\subsection*{Premises and dimensionless groups}

I take two identical, lossless, non-magnetic slabs of index $n_1$ and width $w$, unbounded along $y$ and $z$, with an edge gap $s$ along $x$, in a cladding of index $n_2<n_1$. The indices are isotropic and independent of the vacuum wavelength $\lambda$. A TE field $E_y=E(x)\,e^{i(\beta z-\omega t)}$ obeys
\begin{equation}
E''+(k^2n^2-\beta^2)E=0,\qquad k=2\pi/\lambda,
\end{equation}
with $E$ and $E'$ continuous. From here on $\beta$ belongs to the fundamental mode of one isolated slab, which varies as $\cos hx$ in the core and decays at the rate $p$ outside:
\begin{equation}
h^2=k^2n_1^2-\beta^2,\qquad p^2=\beta^2-k^2n_2^2,\qquad h^2+p^2=Q^2\equiv k^2(n_1^2-n_2^2).
\end{equation}
The four lengths $w$, $s$, $1/Q$ and $1/(kn_2)$ form three groups,
\begin{equation}
V=\frac{Qw}{2},\qquad \sigma=Qs,\qquad \delta=\frac{n_1^2-n_2^2}{n_2^2}.
\end{equation}
In the coordinate $Qx$, the eigenvalues of the pair are fixed by $V$ and $\sigma$; $\delta$ enters when I convert a decay constant into a propagation constant. With $h=Q\cos\theta$ and $p=Q\sin\theta$, the single-slab matching condition $\tan(hw/2)=p/h$ becomes
\begin{equation}\label{eq:single}
\theta=V\cos\theta,\qquad 0<\theta<\pi/2.
\end{equation}

My numbers belong to a model of silicon nitride in silica at $\lambda=780$ nm, with assumed indices $n_1=2.0$ and $n_2=1.45$ and an assumed width of 250 nm. It has $V=1.39$, $\delta=0.902$, $\beta/k=1.798$ and $1/p=117$ nm.

\subsection*{Large gap: the exponential law}

A supermode has its own decay constant $q=Q\sin t$, core wavenumber $H=Q\cos t$ and propagation constant $B(q)=\sqrt{k^2n_2^2+q^2}$. With the origin at mid-gap, its field in the gap is $\cosh qx$ (even, upper sign) or $\sinh qx$ (odd, lower sign). For the lowest pair, the phase across a core is the sum of the matching phases at its two edges:
\begin{equation}\label{eq:pair}
Hw=t+\arctan\!\left[\tan t\,\left(\tanh\frac{qs}{2}\right)^{\pm1}\right].
\end{equation}
Solving for the exponential gives
\begin{equation}
\pm e^{-qs}=g(q)\equiv\frac{\sin(2t-Hw)}{\sin Hw}.
\end{equation}
The function $g$ vanishes at $q=p$. From $dt/dq=1/H$, $dH/dq=-q/H$ and $\sin hw=2hp/Q^2$, its slope there is $Q^2(w+2/p)/(2h^2)$. Hence $r(q)=(q-p)/g(q)$ is analytic at $p$, and $q=p\pm r(q)e^{-qs}$. For sufficiently large $s$, Lagrange's inversion theorem gives the supermode constants
\begin{equation}
\beta_\pm=\beta+\sum_{m\ge1}\frac{(\pm1)^m}{m!}\,\frac{d^{m-1}}{dq^{m-1}}\Big[B'\,r^m e^{-mqs}\Big]_{q=p}.
\end{equation}
Since $B'(p)=p/\beta$, the first term is $\pm\kappa$, with
\begin{equation}\label{eq:law}
\kappa=\frac{2h^2p\,e^{-ps}}{\beta\,(w+2/p)(h^2+p^2)}.
\end{equation}
Terms of even $m$ shift both modes equally, so the first correction to the splitting comes from $m=3$:
\begin{align}
\beta_+-\beta_-&=2\kappa\left[1+Ce^{-2ps}+O(s^4e^{-4ps})\right],\label{eq:split}\\
C&=\left[\frac{1}{6B'r}\left(\frac{d}{dq}-3s\right)^{2}\big(B'r^3\big)\right]_{q=p}.
\end{align}
The coefficient $C$ is quadratic in $s$, with leading term $\tfrac{3}{2}r(p)^2s^2$. By weak coupling I mean $e^{-ps}\ll1$ and $|C|e^{-2ps}\ll1$. The splitting is then $2\kappa$, and power changes slabs when the supermodes have dephased by $\pi$, after $L=\pi/(2\kappa)$.

In terms of the three groups,
\begin{equation}\label{eq:scaled}
\kappa=\frac{Q^2}{\beta}\,F\,e^{-\sigma\sin\theta},\qquad
F(V)=\frac{\sin^2\theta\cos^2\theta}{1+V\sin\theta},\qquad
\beta=kn_2\sqrt{1+\delta\sin^2\theta}.
\end{equation}
The model gives $L=20.7$ $\mu$m at $s=300$ nm, and $L$ doubles with every further 80.9 nm of gap.

\subsection*{Small gap: merging and cutoff}

The left side of \eqref{eq:pair} falls with $t$ and the right side rises. Letting $t\to0$, I find that the odd mode is bound when $Qw>\arctan(2/\sigma)$. For $V<\pi/4$ this requires
\begin{equation}\label{eq:cut}
s>s_c=\frac{2}{Q}\cot(Qw),
\end{equation}
and at smaller gaps there is no guided pair to split. With the model's indices, $V=\pi/4$ is a width of 142 nm; an assumed width of 100 nm gives $s_c=89.6$ nm.

For $V>\pi/4$ both modes survive to $s=0$, where they are the two lowest modes of a slab of width $2w$. To first order in $s$, the arctangent in \eqref{eq:pair} is $\tfrac{1}{2}q^2s/H$ for the even mode and $\pi/2-Hs/2$ for the odd one. An added phase $\phi$ moves $t$ by $-\phi/(1+qw)$, and $dB/dt=qH/B$, so
\begin{equation}\label{eq:small}
\beta_+-\beta_-=(\beta_+-\beta_-)_{s=0}-\frac{s}{2}\left[\frac{q_+^3}{\beta_+(1+q_+w)}+\frac{H_-^2q_-}{\beta_-(1+q_-w)}\right]_{s=0}+O(s^2).
\end{equation}
I place the crossover between linear and exponential behaviour where this straight line reaches zero. In the model that is 119 nm, or 1.02 times $1/p$.

The table compares \eqref{eq:law} with the half-splitting $K=(\beta_+-\beta_-)/2$ from the numerical roots of \eqref{eq:pair}, at $w=250$ nm.
\begin{center}
\begin{tabular}{ccccc}
$s$ (nm) & $\kappa$ ($\mu$m$^{-1}$) & $K$ ($\mu$m$^{-1}$) & $K/\kappa-1$ (\%) & $Ce^{-2ps}$ (\%)\\
\hline
0 & 0.9887 & 0.9965 & 0.797 & 0.643\\
100 & 0.4198 & 0.4258 & 1.43 & 1.35\\
200 & 0.1783 & 0.1796 & 0.756 & 0.739\\
300 & 0.07570 & 0.07591 & 0.274 & 0.272\\
500 & 0.01365 & 0.01365 & 0.0226 & 0.0226
\end{tabular}
\end{center}
At this width the largest value of $|K/\kappa-1|$ among the five gaps is 1.43\%.

\subsection*{Width}

For $V\ll1$, iterating \eqref{eq:single} gives $\theta=V-V^3/2+O(V^5)$, and therefore
\begin{equation}\label{eq:thin}
\sin\theta=V\left[1-\tfrac{2}{3}V^2+O(V^4)\right],\qquad F=V^2\left[1-\tfrac{10}{3}V^2+O(V^4)\right].
\end{equation}
As $V\to0$ at fixed $ps$ and $\delta$, $g\to q/p-1$, so $r\to p$, $B'\propto q$ and $C\to\tfrac{3}{2}(ps)^2-ps$. The cutoff \eqref{eq:cut} lies at $ps_c=1-\tfrac{1}{2}(Qw)^2+O(V^4)$: a thin pair loses its odd mode at a gap of one decay length.

For $V\gg1$ I put $W=V+1$. Then \eqref{eq:single} gives $\pi/2-\theta=\chi+\chi^3/6+O(W^{-4})$ with $\chi=(\pi/2)/W$, and
\begin{equation}\label{eq:thick}
\sin\theta=1-\frac{\pi^2}{8W^2}+O(W^{-4}),\qquad F=\frac{\pi^2}{4W^3}\left[1-\frac{\pi^2}{8W^2}+O(W^{-3})\right].
\end{equation}
The decay length saturates at $1/Q$, which is 90.1 nm in the model, while the prefactor falls as $w^{-3}$. I take the maximum of $F$ as the crossover between thin and thick slabs. Numerically it is $F=0.155$ at $V_F=0.801$, a model width of 144 nm.

At fixed gap the exponential moves the maximum of $\kappa$ to thinner slabs. With $\xi=\sin\theta\ll1$ and $\delta\xi^2\ll1$ I have $V\simeq\xi+\tfrac{2}{3}\xi^3$ and
\begin{equation}
\ln\kappa=\mathrm{const}+2\ln\xi-(2+\delta/2)\xi^2-\sigma\xi+O(\xi^4).
\end{equation}
For $\sigma\gg1$ and $kn_2s\gg1$ the derivative vanishes at $\xi\simeq(2/\sigma)[1-(8+2\delta)/\sigma^2]$, which gives
\begin{equation}\label{eq:ridge}
V_*\simeq\frac{2}{\sigma}\left[1-\frac{2(8+3\delta)}{3\sigma^2}\right],\qquad
\kappa_*\simeq\frac{4e^{-2}}{kn_2s^2}\left[1-\frac{8+2\delta}{\sigma^2}\right].
\end{equation}
In this range, choosing the width anew for each gap thus turns the exponential into an inverse square, with a leading coefficient independent of $n_1$. At $s=1000$ nm, \eqref{eq:ridge} gives a width of 30.6 nm and $\kappa_*=0.0427$ $\mu$m$^{-1}$; maximising \eqref{eq:scaled} numerically gives 30.8 nm and 0.0430 $\mu$m$^{-1}$.

Along this ridge $ps\to2$, so the first correction in \eqref{eq:split} tends to $4e^{-4}$, or 7.3\%, instead of vanishing. The roots of the thin-slab condition $qs=2(1\pm e^{-qs})$ include all orders and put the splitting 9.8\% above $2\kappa_*$.

Each fixed width gives a straight line when $\kappa$ from \eqref{eq:scaled} is plotted logarithmically against the gap, and the line is flatter for a thinner slab. The figure shows widths of 250 nm, 100 nm and 50 nm at $\lambda=780$ nm, $n_1=2.0$ and $n_2=1.45$. The numerical maximum over width is the upper envelope of all such lines, and it approaches the inverse square $4e^{-2}/(kn_2s^2)$ from below as the gap grows.

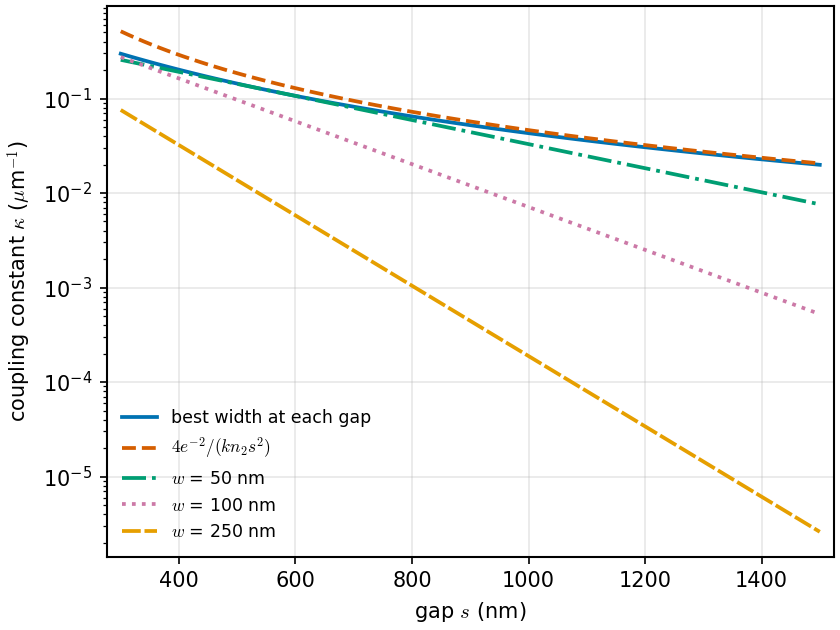

\subsection*{Index contrast}

At fixed $V$ and $\sigma$, I expand the square root in \eqref{eq:scaled} in $a=\delta\sin^2\theta=(p/kn_2)^2$ or in its inverse:
\begin{equation}
\frac{\kappa}{kn_2Fe^{-ps}}=
\begin{cases}
\delta\left[1-a/2+O(a^2)\right], & a\ll1,\\[4pt]
\dfrac{\sqrt\delta}{\sin\theta}\left[1-\dfrac{1}{2a}+O(a^{-2})\right], & a\gg1.
\end{cases}
\end{equation}
The growth changes from linear to square-root at $a=1$. The model has $a=0.538$, and because its $\delta$ is below one, every width lies on the low-contrast side.

\subsection*{Wavelength}

At fixed geometry and indices, $V$ and $\sigma$ both scale as $1/\lambda$. Inserting \eqref{eq:thin} and \eqref{eq:thick} into \eqref{eq:scaled} gives, at leading order,
\begin{align}
V\ll1:&\quad \kappa e^{ps}\simeq\frac{Q^4w^2}{4kn_2}\propto\lambda^{-3}, & ps&\simeq\tfrac{1}{2}Q^2ws\propto\lambda^{-2},\\
V\gg1:&\quad \kappa e^{ps}\simeq\frac{2\pi^2}{kn_1Qw^3}\propto\lambda^{2}, & ps&\simeq Qs\propto\lambda^{-1}.
\end{align}
Weak coupling in the long-wave regime therefore needs $s\gg 2/(Q^2w)$. The dispersionless model with $w=250$ nm reaches $V_F$ at 1350 nm, and with $s=300$ nm it loses its odd mode at 2120 nm.

Between the limits, \eqref{eq:single} gives $d\theta/d\ln V=\theta/(1+\theta\tan\theta)$, so
\begin{align}
\gamma&\equiv\frac{d\ln p}{d\ln k}=1+\frac{\theta\cot\theta}{1+\theta\tan\theta},\\
\frac{d\ln\kappa}{d\ln\lambda}&=\gamma\,ps-1-\frac{d\ln F}{d\ln V}+(\gamma-1)\frac{p^2}{\beta^2}.
\end{align}
The exponent $\gamma$ runs from two for thin slabs to one for thick ones. At 780 nm and $s=300$ nm the model has $\gamma=1.35$ and $d\ln\kappa/d\ln\lambda=3.62$. Each further decay length of gap multiplies $L$ by $e$ and adds $\gamma$ to this logarithmic wavelength sensitivity.